Dear colleague,

For your aluminium serpentine the best critical area is $A_*=m_*/D$, with $m_*\approx$ 1.594 mean faults per monitor. At $D=$ 2 cm$^{-2}$ this is 0.797 cm$^2$, and a fraction 0.203 of the monitors then passes. Below I derive this optimum, the behaviour on either side of it, and the correction for a finite number of sites.

## Premises and dimensional analysis

Let $D$ be the density of faults per unit critical area, and $A$ the critical area of one serpentine, already averaged over defect sizes. Faults are Poisson distributed with mean $m=DA$, the $N$ monitors are independent, and a monitor passes if it has no fault. The test reads pass or fail without error. Hence

$$p=e^{-m},\qquad q=1-p,\qquad \hat D=-\frac1A\ln\frac KN ,$$

where $K$ is the number of passes, binomial with parameters $N$ and $p$. Since $K=0$ gives no finite estimate, means and variances below are conditional on $K\ge1$. The excluded probability $q^N$ is exponentially small in $N$ at fixed $m$.

The inputs $D$, $A$ and $N$ form two dimensionless groups, $m$ and $N$. The relative variance $V=\mathrm{Var}(\hat D)/D^2$ therefore depends on these two alone. Put $\delta=(K/N-p)/p$. To first order $\ln(K/N)=\ln p+\delta$, and $\langle\delta^2\rangle=q/(Np)$, so for large $N$ at fixed $m$

$$V_0=\frac{g(m)}{N},\qquad g(m)=\frac{e^m-1}{m^2}.$$

The standard deviation falls as $N^{-1/2}$, and $N$ does not move the optimum at this order.

## Small and large mean fault number

For small $m$, expansion of the exponential gives

$$g=\frac1m\left(1+\frac m2+\frac{m^2}{6}+\dots\right).$$

The leading term is $V_0=1/(Nm)$, the inverse of the expected total number of faults. The correction $m/2$ comes from monitors with several faults, which register as one failure.

For large $m$,

$$g=\frac{e^m}{m^2}\left(1-e^{-m}\right).$$

Here the scarce quantity is the number of passes, $Ne^{-m}$.

The same limits can be read in each dimensional parameter:

- **Area, at fixed $D$ and $N$.** $V_0$ falls as $1/A$ for $DA\ll1$ and rises as $e^{DA}/A^2$ for $DA\gg1$.
- **Density, at fixed $A$ and $N$.** The absolute variance is $(e^{DA}-1)/(NA^2)$. It starts as $D/(NA)$, with relative correction $DA/2$, and grows as $e^{DA}/(NA^2)$ at large $D$.

## Where the crossovers lie

The two leading forms, $1/m$ and $e^m/m^2$, never intersect: their ratio $e^m/m$ is at least $e$. Two other markers serve instead.

First, the leading relative corrections have equal size when $m/2=e^{-m}$, that is at $m=W(2)=$ 0.853, where $W$ is the principal Lambert function. Since $m/2$ rises with $m$ and $e^{-m}$ falls, the small-$m$ form has the smaller leading correction below this point, and the large-$m$ form above it.

Second, the trend reverses where the logarithmic slope vanishes:

$$\frac{d\ln g}{d\ln m}=\frac{m}{1-e^{-m}}-2=0 .$$

The slope runs from $-1$ at small $m$ to $m-2$ at large $m$. It increases throughout, because $e^m>1+m$ for $m>0$, so there is one zero and it is the minimum:

$$m_*=2\left(1-e^{-m_*}\right)=2+W(-2e^{-2}).$$

Using $e^{-m_*}=1-m_*/2$, the least value is

$$g_*=\frac{1}{m_*(2-m_*)}=\ 1.54.$$

Near the minimum, write $m=m_*e^u$. Differentiating the slope once more gives the curvature $2(m_*-1)$ in $u$, and thus

$$\frac{g}{g_*}=1+(m_*-1)u^2+O(u^3).$$

An error in the density assumed at design enters through $u$. If the true density is twice the planned one, the full formula gives a variance 1.48 times the minimum; if it is half, the factor is 1.24. For a factor of two, then, underestimating $D$ costs more than overestimating it.

The scaled large-sample variance $g=NV_0$ is plotted against the mean fault number $m$, together with its two leading forms. The full curve lies between them, approaching $1/m$ from above at small $m$ and $e^m/m^2$ from below at large $m$. Its minimum, marked by the vertical line, is at $m_*=$ 1.59.

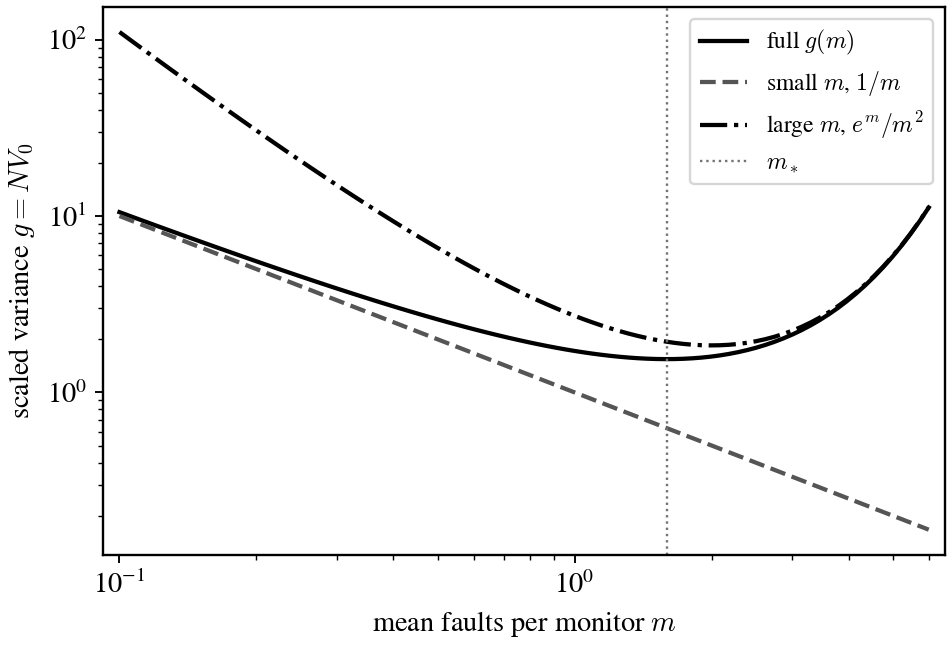

## Finite number of sites

Carry the logarithm to higher order. The binomial moments needed are

$$\langle\delta^3\rangle=\frac{q(1-2p)}{(Np)^2},\qquad \langle\delta^4\rangle=\frac{3q^2}{(Np)^2}+O(N^{-3}).$$

With $\ln(1+\delta)=\delta-\delta^2/2+\delta^3/3-\dots$,

$$\mathrm{Var}\ln\frac KN=\langle\delta^2\rangle-\langle\delta^3\rangle+\frac{11}{12}\langle\delta^4\rangle-\frac14\langle\delta^2\rangle^2+O(N^{-3}).$$

Inserting the moments and $p=e^{-m}$ yields

$$V=\frac{g(m)}N\left[1+\frac{3e^m-1}{2N}+O(N^{-2})\right].$$

The mean of the logarithm also shifts, by $-\langle\delta^2\rangle/2$. The estimate is therefore biased upward, with relative bias $(e^m-1)/(2Nm)$ to first order in $1/N$.

The bracket grows with $m$, so it pulls the minimum of the variance down. Balancing its slope, $3e^{m_*}/(2N)$, against the curvature of $\ln g$ in $m$, which is $2(m_*-1)/m_*^2$, gives

$$\Delta m=-\frac{3m_*^2e^{m_*}}{4N(m_*-1)}+O(N^{-2}).$$

Counting sets the outer crossovers in $N$. At least one failure is expected when $m\ge-\ln(1-1/N)$, which tends to $1/N$ for large $N$. At least one pass is expected when $m\le\ln N$. The expansion in $1/N$ requires $Ne^{-m}\gg1$, so $m$ must stay well below the upper edge.

## Numbers for your serpentine

With $N=$ 100 sites, the counting edges are $m=$ 0.0101 and $m=$ 4.61, and $m_*$ lies between them. At $A_*$:

- The large-sample relative standard deviation is 12.4 %, or 0.249 cm$^{-2}$ in absolute terms.
- The first finite-$N$ correction raises the variance by 6.88 %. Direct summation over the binomial distribution gives a relative standard deviation of 12.9 %.
- The first-order relative bias is 1.23 %.
- The first-order shift is $\Delta m=$ −0.158, which moves the variance optimum to 0.718 cm$^2$.

The large-sample variance is twice its minimum at $m=$ 0.398 and $m=$ 3.84, or at areas of 0.199 and 1.92 cm$^2$. Four layouts compare as follows; the last column is the first finite-$N$ correction to the variance.

| $A$ (cm$^2$) | $m$ | Expected passes | Large-sample relative standard deviation (%) | Variance correction (%) |
|---:|---:|---:|---:|---:|
| 0.05 | 0.100 | 90.5 | 32.4 | 1.16 |
| 0.25 | 0.500 | 60.7 | 16.1 | 1.97 |
| 0.797 | 1.59 | 20.3 | 12.4 | 6.88 |
| 1.5 | 3 | 4.98 | 14.6 | 29.6 |

## If total area is the constraint

The optimum belongs to fixed $N$. Suppose instead that the total critical area $S=NA$ is fixed and can be divided into separately tested monitors without loss. Then

$$V_0=\frac{1}{DS}\,\frac{e^m-1}{m}=\frac1{DS}\left(1+\frac m2+\frac{m^2}{6}+\dots\right).$$

Every coefficient is positive, so the variance falls steadily as the monitors are made smaller, towards $1/(DS)$. At $m_*$ it exceeds that limit by the factor $e^{m_*}/2=$ 2.46. So if your limit is the number of testable sites, draw each serpentine near $A_*$; if it is total critical area, divide that area into more monitors.